\section*{Basal faults in wurtzite GaN from polytype energies}

\subsection*{1. Conventions}

Unit of stacking: one Ga--N bilayer, called a layer. Positions: A, B, C. Spin $S_i=+1$ for a step A$\to$B, B$\to$C or C$\to$A from layer $i$ to $i+1$; $S_i=-1$ for the reverse step. A layer cell has area $A$ and holds one GaN pair. All energies are static energies per layer cell.

Model: pair couplings up to the third neighbour,
\begin{equation}
e=E_0-\sum_{n=1}^{3}J_n\,\langle S_iS_{i+n}\rangle .
\label{model}
\end{equation}
The average runs over the layers of the polytype.

\begin{center}
\begin{tabular}{llccc}
polytype & spins & $n=1$ & $n=2$ & $n=3$\\
\hline
3C (fcc stacking) & $+$ & $1$ & $1$ & $1$\\
2H (hcp, wurtzite) & $+-$ & $-1$ & $1$ & $-1$\\
4H (dhcp) & $++--$ & $0$ & $-1$ & $0$\\
6H & $+++---$ & $1/3$ & $-1/3$ & $-1$
\end{tabular}
\end{center}

With $\Delta_P=e_P-e_{2H}$ this gives
\begin{equation}
\Delta_{3C}=-2(J_1+J_3),\quad
\Delta_{4H}=-J_1+2J_2-J_3,\quad
\Delta_{6H}=\tfrac43(J_2-J_1).
\label{poly}
\end{equation}

\subsection*{2. Faults in the 2H host}

Layer sequences and spins:
\begin{itemize}
\item $I_1$: ABABCBCB, spins $+-++-+-$.
\item $I_2$: ABABCACA, spins $+-+++-+$.
\item $E$: ABABCABAB, spins $+-++++-+$.
\end{itemize}

Staggered spin: $\tau_i=(-1)^iS_i$, up to a global sign. Perfect 2H has all $\tau_i$ equal. The coupling of the $\tau$ at distance $n$ is $(-1)^nJ_n$, so a pair with $\tau_i\tau_{i+n}=-1$ costs $2(-1)^nJ_n$.

Count such pairs for $n=1,2,3$:
\begin{itemize}
\item $I_1$ is one wall between $\tau=+1$ and $\tau=-1$. It is crossed by $n$ pairs of distance $n$: counts $1,2,3$.
\item $I_2$ is one reversed $\tau$. It has two partners at each distance: counts $2,2,2$.
\item $E$ has the pattern $+++-+---$ in $\tau$: counts $3,2,3$.
\end{itemize}
Hence
\begin{equation}
\begin{aligned}
\gamma_{I_1}A&=-2J_1+4J_2-6J_3,\\
\gamma_{I_2}A&=-4J_1+4J_2-4J_3,\\
\gamma_{E}A&=-6J_1+4J_2-6J_3 .
\end{aligned}
\label{faultsJ}
\end{equation}
Eliminate the couplings with \eqref{poly}:
\begin{equation}
\begin{aligned}
\gamma_{I_1}A&=\Delta_{3C}+4\Delta_{4H}-3\Delta_{6H},\\
\gamma_{I_2}A&=\Delta_{3C}+2\Delta_{4H},\\
\gamma_{E}A&=2\Delta_{3C}+2\Delta_{4H}.
\end{aligned}
\label{faultsP}
\end{equation}
With $J_1$ only, $\gamma_{I_1}:\gamma_{I_2}:\gamma_E=1:2:3$.

The open question is the in-plane lattice constant $a$ at which the $\Delta_P$ are taken.

\subsection*{3. Wrong attempt (the answer below is wrong)}

Relax every polytype fully: $a$, $c$ and internal positions. Call the minimum energies $u_P$ and set $u_{2H}=0$. Assumed model values per layer cell: $u_{3C}=12$ meV, $u_{4H}=5.6$ meV, $u_{6H}=7.4$ meV.

Insert them as $\Delta_P$:
\begin{equation}
\gamma_{I_2}A=u_{3C}+2u_{4H}\qquad\text{(wrong)}.
\label{wrong}
\end{equation}
The other two faults are treated alike. Wrong results: 12.2 meV for $I_1$, 23.2 meV for $I_2$ and 35.2 meV for $E$, per layer cell.

The fit raises no alarm. Three energy differences fix three couplings, so no residual is left.

\subsection*{4. Symptom}

Widen the fault. Put a run of $m$ equal spins, a cubic slab, into a 2H crystal that is much thicker than the slab. The interfaces are coherent, and the host sets $a=a_{2H}$.

Once $m$ is large, each further spin in the run adds $e_{3C}$, while the 2H reference of the same layer count adds $e_{2H}$. The excess thus grows per layer by
\begin{equation}
e_{3C}-e_{2H}=-2(J_1+J_3).
\end{equation}
The couplings of the wrong attempt make this slope equal to $u_{3C}$, the cost of cubic material at its own $a_{3C}$. But the slab is held at $a_{2H}$. If $a_{3C}\neq a_{2H}$, it stores elastic energy in every layer, and the slope must exceed $u_{3C}$. The wrong attempt charges nothing for this strain, however thick the slab.

\subsection*{5. The faulty line}

It is \eqref{wrong}. Its terms belong to three different lattice constants, $a_{3C}$, $a_{4H}$ and $a_{2H}$, whereas its left side has one area $A$.

Let
\begin{equation}
\varepsilon=\frac{a_{3C}-a_{2H}}{a_{2H}} .
\end{equation}
Assumed model value: $\varepsilon=0.4\,\%$. A relaxed cubic layer on a relaxed 2H layer then slips by one lattice period over $1/\varepsilon=250$ cells. Along the way the labels A, B, C lose their meaning, and with them the spins. The pair count of section 2 needs one common $a$ for all layers.

\subsection*{6. Mended derivation}

\textbf{Energy at a common lattice constant.} Let $x=(a-a_{2H})/a_{2H}$ be the in-plane strain measured from relaxed 2H. Keep $c$ and the internal positions free. Model:
\begin{equation}
e_P(x)=u_P+\kappa\,(x-f_P\varepsilon)^2,\qquad
f_P=\tfrac12\bigl(1+\langle S_iS_{i+1}\rangle\bigr).
\label{elastic}
\end{equation}
Two assumptions enter: one stiffness $\kappa$ for all polytypes, and a misfit proportional to the fraction $f_P$ of equal neighbouring spins. Values of $f_P$: $0$ for 2H, $1/2$ for 4H, $2/3$ for 6H, $1$ for 3C.

\textbf{The pair model survives at each $x$.} Expand \eqref{elastic}. The terms that depend on $x$ are $\kappa x^2-2\kappa f_P\varepsilon x$, and $f_P$ is linear in $\langle S_iS_{i+1}\rangle$. They are absorbed by
\begin{equation}
E_0(x)=E_0(0)+\kappa x^2-\kappa\varepsilon x,\qquad
J_1(x)=J_1(0)+\kappa\varepsilon x,
\label{Jx}
\end{equation}
with $J_2$ and $J_3$ unchanged. So \eqref{faultsJ} and \eqref{faultsP} hold at any common $x$.

\textbf{Which $x$?} Take a periodic cell of $N$ layers with one $I_2$ fault, $N$ even and at least 8. Its repeat vector may be inclined to the $c$ axis. All layers share one $x$. From \eqref{faultsJ} and \eqref{Jx}, the excess over $N$ relaxed 2H layers is
\begin{equation}
G_N(x)=N\kappa x^2-4\kappa\varepsilon x+g,\qquad g=\gamma_{I_2}A\big|_{x=0}.
\end{equation}
The minimum lies at $x=2\varepsilon/N$, with
\begin{equation}
G_N^{\min}=g-\frac{4\kappa\varepsilon^2}{N}\;\longrightarrow\;g
\qquad (N\to\infty).
\label{cell}
\end{equation}
An isolated fault therefore has $x=0$: the host keeps its own lattice constant, and the fault adopts it.

\textbf{Coherent polytype energies.} At $x=0$
\begin{equation}
\Delta_P=u_P+\kappa f_P^2\varepsilon^2 .
\label{coh}
\end{equation}
Insert in \eqref{faultsP}:
\begin{equation}
\begin{aligned}
\gamma_{I_1}A&=u_{3C}+4u_{4H}-3u_{6H}+\tfrac23\kappa\varepsilon^2,\\
\gamma_{I_2}A&=u_{3C}+2u_{4H}+\tfrac32\kappa\varepsilon^2,\\
\gamma_{E}A&=2u_{3C}+2u_{4H}+\tfrac52\kappa\varepsilon^2 .
\end{aligned}
\label{right}
\end{equation}
The last terms are what the wrong attempt dropped. Since $\kappa>0$, it came out too low for all three faults, whatever the sign of $\varepsilon$.

The symptom is cured too: the slope for the wide slab is now $u_{3C}+\kappa\varepsilon^2$.

Recipe: fix $a$ at $a_{2H}$ for every polytype, relax $c$ and the internal positions, then combine the energies by \eqref{faultsP}.

\subsection*{7. Size of the error}

\textbf{Stiffness.} Equal in-plane strains $x$ and axial strain $z$ give the energy density
\begin{equation}
w=(C_{11}+C_{12})x^2+2C_{13}xz+\tfrac12C_{33}z^2 .
\end{equation}
Free $c$ means $\partial w/\partial z=0$, so $z=-2C_{13}x/C_{33}$ and
\begin{equation}
w=Mx^2,\qquad M=C_{11}+C_{12}-\frac{2C_{13}^2}{C_{33}},\qquad
\kappa=MAh,
\end{equation}
with layer height $h$ and $A=\tfrac{\sqrt3}{2}a^2$.

\textbf{Input.} Compiled values for wurtzite GaN (Oses 2018): $C_{11}=390$ GPa and $C_{33}=398$ GPa. Assumed: $C_{12}=140$ GPa, $C_{13}=100$ GPa, $a=0.32$ nm, $h=0.26$ nm. The results are those of this GaN-type model.

\textbf{Result.} $M=480$ GPa, $\kappa=69.0$ eV and $\kappa\varepsilon^2=1.10$ meV per layer cell.

\begin{center}
\begin{tabular}{lccccc}
fault & wrong & mended & error & error/mended & mended $\gamma$\\
 & (meV) & (meV) & (meV) & (\%) & (meV/\AA$^2$)\\
\hline
$I_1$ & 12.20 & 12.94 & -0.74 & -5.7 & 1.46\\
$I_2$ & 23.20 & 24.86 & -1.66 & -6.7 & 2.80\\
$E$ & 35.20 & 37.96 & -2.76 & -7.3 & 4.28
\end{tabular}
\end{center}
Energies in the first three number columns are per layer cell. The error is wrong minus mended. At fixed $\kappa$ it scales as $\varepsilon^2$: twice the misfit gives four times the error.

Each mended energy touches its wrong value only at $\varepsilon=0$ and rises above it on both sides, most steeply for $E$. Plotted is $\gamma A$ against the misfit $\varepsilon$, with the relaxed energies $u_P$ and the stiffness $\kappa=69.0$ eV held fixed; the horizontal lines are the results of the wrong attempt.

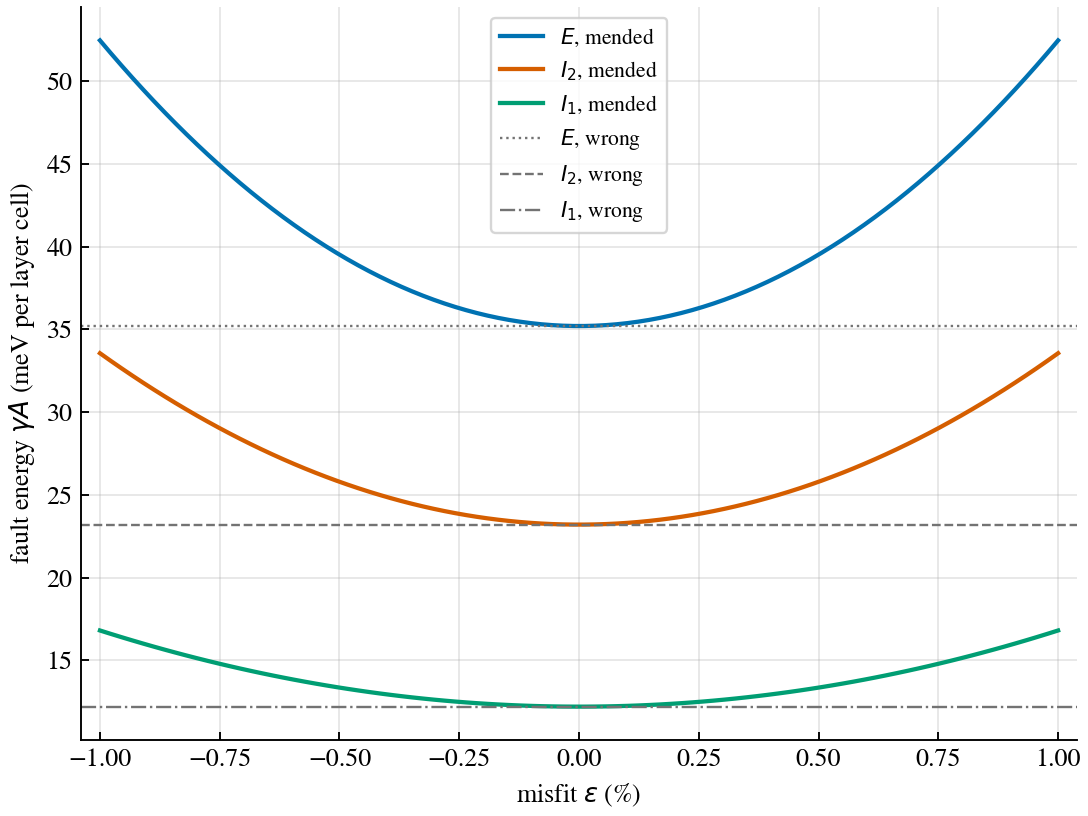

\textbf{Couplings.} Solve \eqref{poly} with the coherent $\Delta_P$:
\begin{equation}
J_2=\tfrac14(2\Delta_{4H}-\Delta_{3C}),\quad
J_1=J_2-\tfrac34\Delta_{6H},\quad
J_3=-\tfrac12\Delta_{3C}-J_1 .
\end{equation}
Values: $J_1=-6.26$ meV, $J_2=-0.338$ meV, $J_3=-0.296$ meV. The mended ratios are $\gamma_{I_2}/\gamma_{I_1}=1.92$ and $\gamma_E/\gamma_{I_1}=2.93$, against 2 and 3 with $J_1$ only.

\textbf{Finite cell.} For $N=24$ and one $I_2$ fault, full relaxation strains the cell by $2\varepsilon/N=0.0333\,\%$. By \eqref{cell} its excess lies 0.184 meV below that of the isolated fault. Holding the cell at $x=0$ removes this shift.

\subsection*{8. The same relations in the 3C host}

Perfect 3C has all $S_i$ equal, so a pair with $S_iS_{i+n}=-1$ costs $2J_n$. The intrinsic fault (ISF) is one reversed spin, the extrinsic fault (ESF) two adjacent reversed spins. At a twin boundary all spins on one side are reversed. Pair counts for $n=1,2,3$: $2,2,2$; $2,4,4$; $1,2,3$. With $A$ now the cell area of the 3C host,
\begin{equation}
\begin{aligned}
\gamma_{ISF}A&=4(J_1+J_2+J_3)=e_{2H}+2e_{4H}-3e_{3C},\\
\gamma_{ESF}A&=4J_1+8J_2+8J_3=2e_{4H}+3e_{6H}-5e_{3C},\\
\gamma_{twin}A&=2J_1+4J_2+6J_3=3(e_{6H}-e_{3C}).
\end{aligned}
\label{cubic}
\end{equation}
With $J_1$ only,
\begin{equation}
\gamma_{ISF}=\gamma_{ESF}=2\gamma_{twin}=\frac{2(e_{2H}-e_{3C})}{A}.
\end{equation}

Coherency now means $a=a_{3C}$, so all energies and couplings in \eqref{cubic} are taken at $x=\varepsilon$. The strain of polytype $P$ is $(1-f_P)\varepsilon$. Fully relaxed energies would miss $\tfrac32\kappa\varepsilon^2$ for the ISF, $\tfrac56\kappa\varepsilon^2$ for the ESF and $\tfrac13\kappa\varepsilon^2$ for the twin.

In the present model $\gamma_{ISF}A=-23.1$ meV. The negative sign means that an intrinsic fault lowers the energy of the 3C stacking.